Electron-lattice correlation function of the Holstein polaron: sum rule and weak-coupling size

1. Premises and conventions

One electron moves on a ring of N ≥ 3 sites with nearest-neighbour hopping. Each site carries one harmonic oscillator. Spin is left out.

H = T + Ω Σ_j b†_j b_j + g Σ_j n_j (b_j + b†_j)
T = −t Σ_j (c†_j c_(j+1) + c†_(j+1) c_j)

- t > 0 is the hopping energy, Ω > 0 the phonon energy (ħ included), g a real coupling energy.
- n_j = c†_j c_j, and Σ_j n_j = 1.
- Site labels are taken modulo N. Distances are counted in lattice spacings a.
- The zero-point energy is dropped.

Define

X_r = Σ_i n_i (b_(i+r) + b†_(i+r)),   χ(r) = ⟨X_r⟩.

The factor n_i selects the position of the electron. Hence χ(r) is the mean of the dimensionless displacement b + b† at distance r from the electron.

H is well defined at every g. Let M = Σ_j b†_j b_j and V = g Σ_j n_j (b_j + b†_j). For any state φ in the domain of M,

‖Vφ‖ ≤ 2|g| ‖(M+1)^(1/2) φ‖,
‖(M+1)^(1/2) φ‖² ≤ ‖φ‖ ‖(M+1)φ‖.

The second line is the Cauchy-Schwarz inequality. Together they make V bounded relative to T + ΩM with relative bound zero. By the Kato-Rellich theorem H is self-adjoint and bounded below. On the finite ring its spectrum is discrete.

Two results follow:
(A) Σ_r χ(r) = −2g/Ω in every eigenstate, for every g.
(B) In the ground state, to first order in g and then for N → ∞,
χ(r) = −2g exp(−|r|/ξ)/√(Ω² + 4tΩ), with cosh(1/ξ) = 1 + Ω/(2t).

2. The sum rule

Step 1. Sum over distance. At fixed i, the site i + r runs once over the ring as r does. Therefore

Σ_r X_r = (Σ_i n_i) Σ_j (b_j + b†_j) = Σ_j (b_j + b†_j).

The sum contains the uniform displacement alone.

Step 2. Isolate the uniform mode. Let

b_q = N^(−1/2) Σ_j e^(−iqj) b_j,   q = 2πm/N, m = 0, …, N−1.

This is a unitary change of modes, so Σ_j b†_j b_j = Σ_q b†_q b_q. The inverse is b_j = N^(−1/2) Σ_q e^(iqj) b_q. In the coupling, b_q is multiplied by g N^(−1/2) Σ_j n_j e^(iqj). At q = 0 this factor is the number g/√N, because Σ_j n_j = 1. Thus

H = Ω b†_0 b_0 + (g/√N)(b_0 + b†_0) + H′.

Here b_0 is the q = 0 mode, and H′ contains the electron and the modes with q ≠ 0.

Step 3. Complete the square. With d = b_0 + g/(√N Ω), which obeys [d, d†] = 1,

H = Ω d†d − g²/(NΩ) + H′.

Step 4. Show that ⟨d⟩ = 0. Let |n⟩ be the number states of d†d. Expand a normalised eigenstate of energy E as ψ = Σ_n |n⟩ ⊗ u_n. The eigenvalue equation gives

H′ u_n = (E + g²/(NΩ) − nΩ) u_n.

The nonzero u_n are eigenvectors of the Hermitian operator H′ with different eigenvalues. They are mutually orthogonal. Consequently

⟨d⟩ = Σ_n √(n+1) ⟨u_n|u_(n+1)⟩ = 0.

Step 5. Return to the sites. From ⟨d⟩ = 0 follows ⟨b_0⟩ = −g/(√N Ω), and

Σ_r χ(r) = √N ⟨b_0 + b†_0⟩ = −2g/Ω.   (A)

No expansion in g was made. The hopping entered through two properties: it conserves the electron number and does not act on the oscillators. The value of t therefore drops out.

Corollary 1. A canonical thermal state is a mixture of eigenstates. Since (A) holds in each of them, it holds in the mixture at any temperature.

Corollary 2. In a sector with N_e electrons the factor g/√N in Step 2 becomes gN_e/√N, and the sum in Step 1 gains a factor N_e. The result is Σ_r χ(r) = −2g N_e²/Ω.

Check at t = 0. Put the electron on site j. Then site j has Ω b†_j b_j + g(b_j + b†_j), whose ground state has ⟨b_j⟩ = −g/Ω. The other sites are undisplaced. Hence χ(r) = −2g/Ω at r = 0 and zero elsewhere, in agreement with (A).

3. First order in the coupling

Step 1. Unperturbed ground state. At g = 0 the ground state on the ring is

|Φ⟩ = N^(−1/2) Σ_i c†_i |vac⟩,   E_0 = −2t.

It is nondegenerate: changing the electron momentum to q costs 2t(1 − cos q) > 0, and each phonon costs Ω > 0. With the relative bound of section 1, the ground state at fixed N is analytic in g near g = 0.

Step 2. States with one phonon. Define

|D_r⟩ = N^(−1/2) Σ_i c†_i b†_(i+r) |vac⟩.

These N states are orthonormal. In |D_r⟩ the phonon sits at distance r from the electron. A hop of the electron to i+1 reduces the distance by one, and a hop to i−1 raises it by one:

T|D_r⟩ = −t (|D_(r−1)⟩ + |D_(r+1)⟩).

The coupling creates a phonon on the electron's own site: V|Φ⟩ = g|D_0⟩.

Step 3. First-order equation. Write the state as |Φ⟩ + |ψ_1⟩, with ⟨Φ|ψ_1⟩ = 0. The first-order energy ⟨Φ|V|Φ⟩ vanishes since V changes the phonon number by one. Therefore

(T + ΩM − E_0)|ψ_1⟩ = −V|Φ⟩ = −g|D_0⟩.

Put |ψ_1⟩ = Σ_r φ_r |D_r⟩. Comparing coefficients gives

(Ω + 2t) φ_r − t(φ_(r−1) + φ_(r+1)) = −g δ_(r,0).   (1)

The matrix on the left has eigenvalues Ω + 2t(1 − cos q) ≥ Ω > 0. Equation (1) has one solution, and it is real.

Step 4. From amplitude to correlation function. Acting on the phonon vacuum, X_r creates one phonon at distance r, so X_r|Φ⟩ = |D_r⟩. Both cross terms contribute:

χ(r) = ⟨Φ|X_r|ψ_1⟩ + ⟨ψ_1|X_r|Φ⟩ + … = 2φ_r + O(g³).

The next correction is cubic by parity. The operator (−1)^M reverses every b_j. It maps H(g) to H(−g) and X_r to −X_r. The ground state is nondegenerate near g = 0, so χ(r) is odd in g.

4. Solution on the ring and on the infinite chain

Define κ > 0 by

2t cosh κ = Ω + 2t,   that is   cosh κ = 1 + Ω/(2t).

For 0 ≤ r ≤ N try φ_r = A cosh[κ(N/2 − r)]. The end values φ_0 and φ_N agree, as the ring requires.

For 1 ≤ r ≤ N−1 the identity cosh(x+κ) + cosh(x−κ) = 2 cosh κ cosh x, with x = κ(N/2 − r), makes the left side of (1) vanish.

At r = 0 the neighbours are r = 1 and r = N−1, with equal amplitudes. Equation (1) becomes

2tA {cosh κ cosh(κN/2) − cosh[κ(N/2 − 1)]} = −g.

By the addition theorem the brace equals sinh κ sinh(κN/2). This fixes A:

φ_r = −g cosh[κ(N/2 − r)] / [2t sinh κ sinh(κN/2)].   (2)

Now let N → ∞ at fixed r ≥ 0. The ratio cosh[κ(N/2 − r)]/sinh(κN/2) tends to e^(−κr). Equation (1) is unchanged under r → −r, so negative distances give the same value. Furthermore

2t sinh κ = √[(2t cosh κ)² − (2t)²] = √[(Ω + 2t)² − 4t²] = √(Ω² + 4tΩ) ≡ S.

With ξ = 1/κ and χ(r) = 2φ_r,

χ(r) = −(2g/S) exp(−|r|/ξ),   cosh(1/ξ) = 1 + Ω/(2t).   (B)

The order of limits is part of the statement: (B) is the N → ∞ limit of the coefficient linear in g. The coupling sets the amplitude. The length ξ depends on t/Ω alone and grows with it, because cosh κ decreases toward 1 as t/Ω rises.

5. How first order satisfies the sum rule

Sum (1) over the ring. The two hopping terms cancel against 2t, leaving Ω Σ_r φ_r = −g. Hence Σ_r 2φ_r = −2g/Ω for every N.

The infinite-chain result does the same. With λ = e^(−κ),

Σ_r e^(−κ|r|) = (1 + λ)/(1 − λ) = coth(κ/2).

Since Ω = 2t(cosh κ − 1) and S = 2t sinh κ,

Ω/S = (cosh κ − 1)/sinh κ = tanh(κ/2).

The product is −(2g/S) coth(κ/2) = −2g/Ω.

Consequence for higher orders. On a finite ring χ(r) has a power series in g near g = 0. Result (A) holds for each g in that range, so powers can be compared. The linear term supplies the whole sum. The coefficient of each higher power, summed over r, is zero: higher orders redistribute the displacement over distance without changing its total.

6. Measures of the size

Normalised profile. Divide (B) by its sum:

w(r) = tanh(κ/2) e^(−κ|r|),   Σ_r w(r) = 1.

All w(r) are positive, so w can be used as a distribution of distances. Its value at the electron's site is

w(0) = Ω/S = √[Ω/(Ω + 4t)].

It is below 1 for t > 0. To first order, hopping thus carries part of the displacement away from the electron's site.

Share within distance R. Summing the geometric series gives

C(R) = Σ_(|r|≤R) w(r) = 1 − 2λ^(R+1)/(1 + λ).

Mean square distance. The Fourier transform of (1) on the infinite chain, divided by its value at q = 0, is

Σ_r w(r) e^(−iqr) = Ω/[Ω + 2t(1 − cos q)].

At small q the right side is 1 − (t/Ω)q² + …, and the left side is 1 − ½⟨r²⟩q² + …. Therefore

⟨r²⟩ = 2t/Ω.

Slow-phonon limit. The half-angle formula turns the definition of κ into

sinh(1/(2ξ)) = √(Ω/(4t)),   ξ = 1/[2 asinh √(Ω/(4t))].

For Ω/t → 0 this gives ξ√(Ω/t) → 1. Near the band bottom the electron energy is −2t + ta²k², so its effective mass is m* = ħ²/(2ta²). In the same limit the decay length aξ approaches a√(t/Ω) = ħ/√(2m*Ω).

7. Energy and phonon number from the same function

The Hellmann-Feynman theorem gives dE/dg = ⟨∂H/∂g⟩ = χ(0). Integrating the linear result from g = 0, where E = −2t, yields

E = −2t − g²/S + O(g⁴).

Differentiation with respect to Ω gives the mean phonon number:

⟨M⟩ = dE/dΩ = g²(Ω + 2t)/S³ + O(g⁴).

The same value follows from the state, since ⟨ψ_1|ψ_1⟩ = Σ_r φ_r² = (g²/S²) coth κ and coth κ = (Ω + 2t)/S. To this order ⟨M⟩ is the squared norm of the one-phonon part relative to that of |Φ⟩.

8. Numerical illustration: a nanotube channel

Model. One electron in a semiconducting carbon nanotube is represented by a single-band chain along the tube axis. Each cell carries one dispersionless optical mode of energy Ω = 0.2 eV. The remaining parameters are assumed: hopping t = 1 eV, coupling g = 0.05 eV and cell length a = 0.4 nm. The numbers below belong to this model and are evaluated with the leading-order formulas for the infinite chain.

Decay length:
cosh(1/ξ) = 1 + Ω/(2t) = 1.10
ξ = 2.25 cells, aξ = 0.902 nm

Slow-phonon estimate:
m* = 0.238 electron masses
ħ/√(2m*Ω) = 0.894 nm
This lies below aξ, as asinh x < x for x > 0 requires.

Root-mean-square distance:
a√(2t/Ω) = 1.26 nm

Amplitude:
S = 0.917 eV
χ(0) = −2g/S = −0.109

Profile, with C(r) the share of the total displacement within distance r:

r = 0:  χ = −0.109,  C = 0.218
r = 1:  χ = −0.0700,  C = 0.498
r = 2:  χ = −0.0449,  C = 0.678
r = 4:  χ = −0.0185,  C = 0.867
r = 8:  χ = −0.00314,  C = 0.978

Sum over all distances:
Σ_r χ(r) = −2g/Ω = −0.500

Energy lowering and phonon number:
g²/S = 2.73 meV
⟨M⟩ = 0.00714

In this model less than a quarter of the total displacement sits in the electron's own cell, and more than nine tenths lies within eight cells of it on either side.

The profile (B) at the model's hopping energy t = 1 eV is compared with those at 0.1 eV and 4 eV, with Ω = 0.2 eV and g = 0.05 eV held fixed; the lines join the values at whole r. A larger t makes the displacement smaller at the electron's site and lets it reach farther out. By (A), the sum over all sites on both sides is the same for the three profiles.

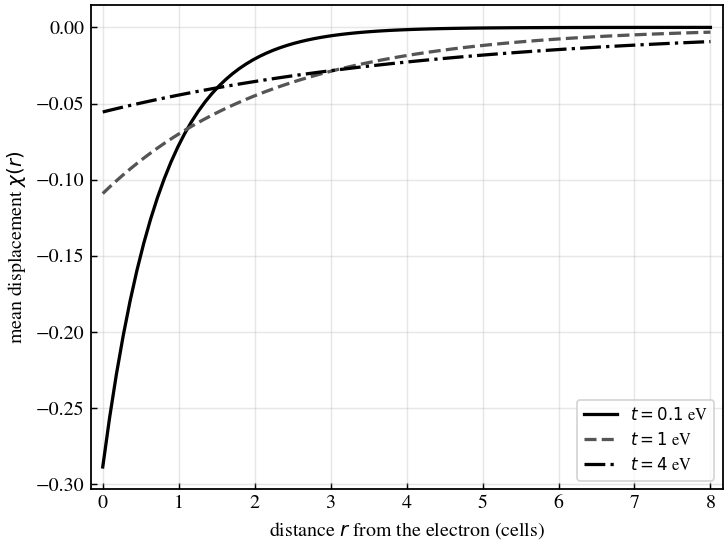

